# Choose a gap for a light-hole test

You want a test crystal whose light-hole mass reveals errors in the energy of the lowest conduction state, the s-like $S$. The heavy-hole mass along [001] will serve to check the higher conduction levels. The need is this: an error in $S$ must change the light-hole mass along [001] at least 1.5 times as strongly as an equal shift of all the higher levels changes the heavy-hole mass. Response means fractional change of mass per hartree of shift, with the momentum matrix elements fixed.

You start from a pseudopotential model of a zinc-blende crystal, which represents no particular material. In it, $S$ can be moved alone to set the direct gap $E_g$ to 0.04, 0.06 or 0.08 hartree. Take the largest gap that meets the need: a wider gap keeps the light-hole band parabolic over a longer range of $k$, so its mass is easier to fit.

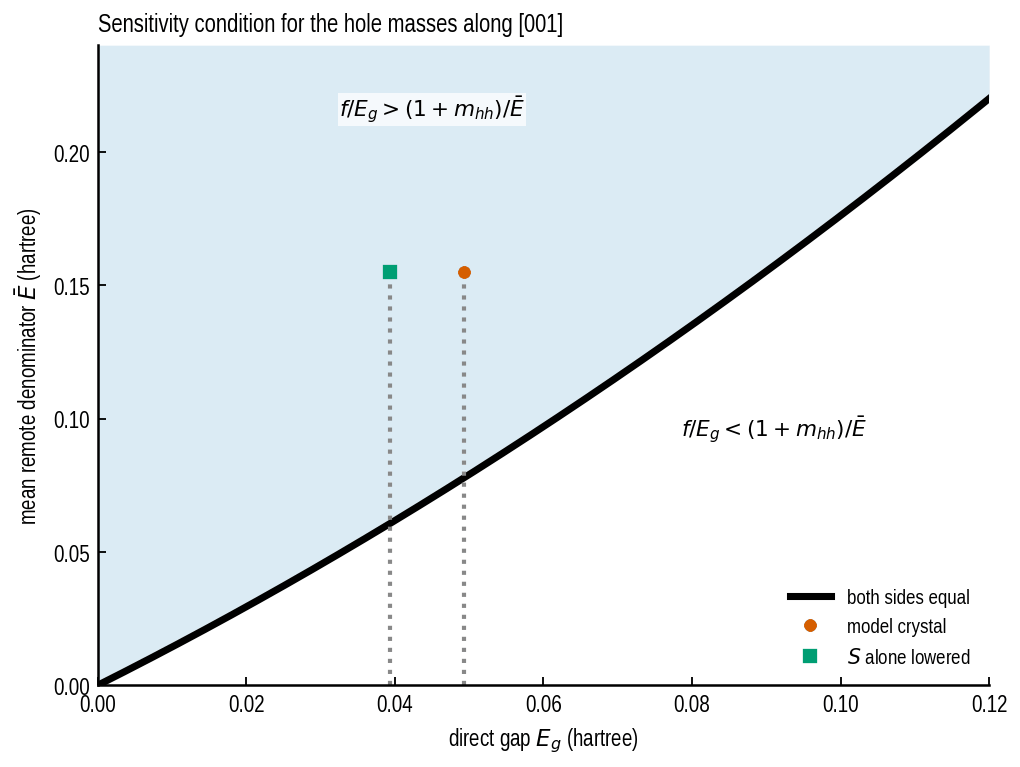

## Turn heights into a ratio

The figure compares the two responses:

- $f/E_g$ is the light-hole response to a shift of $S$ alone, where $f$ is the share of the inverse light-hole mass that $S$ supplies.
- $(1+m_{hh})/\bar E$ is the heavy-hole response to a shift of the higher levels, where $m_{hh}$ is the heavy-hole mass in electron masses and $\bar E$ is the mean energy distance to the conduction states that act on it.

Moving $S$ slides the crystal horizontally, as the orange and teal markers show. By symmetry, $S$ doesn't couple to the heavy hole along [001], so $\bar E$ and $m_{hh}$ stay fixed.

On the black line the two responses are equal. Along a vertical line $f/E_g$ is constant, while the heavy-hole response falls as $1/\bar E$. The ratio of the responses is therefore a ratio of heights:

$$R=\frac{\bar E_{\text{marker}}}{\bar E_{\text{line}}}.$$

Try it on the orange marker: the black line cuts its dotted line about halfway up, so $R\approx2$.

## Make the choice

Both markers lie at $\bar E\approx0.155$ hartree. Read the height of the black line at each of the three allowed gaps, and divide 0.155 by it. Two gaps pass, and the larger of them is the choice:

**$E_g=0.06$ hartree, with $R\approx1.6$.**

For the margin, find the gap at which $R$ drops to exactly 1.5. There the line has the height $0.155/1.5\approx0.103$ hartree, which it reaches near $E_g=0.063$ hartree. The gap may thus come out about 0.003 hartree, or 0.08 eV, too large before the design fails.

Now estimate the responses themselves. With $m_{hh}=0.399$, the heavy hole gives $1.399/0.155\approx9.0$ per hartree, so the light hole gives $1.6\times9.0\approx14$ per hartree. An error of 0.001 hartree in $S$ then changes the light-hole mass by about 1.4%, while the same error in all the higher levels changes the heavy-hole mass by about 0.9%.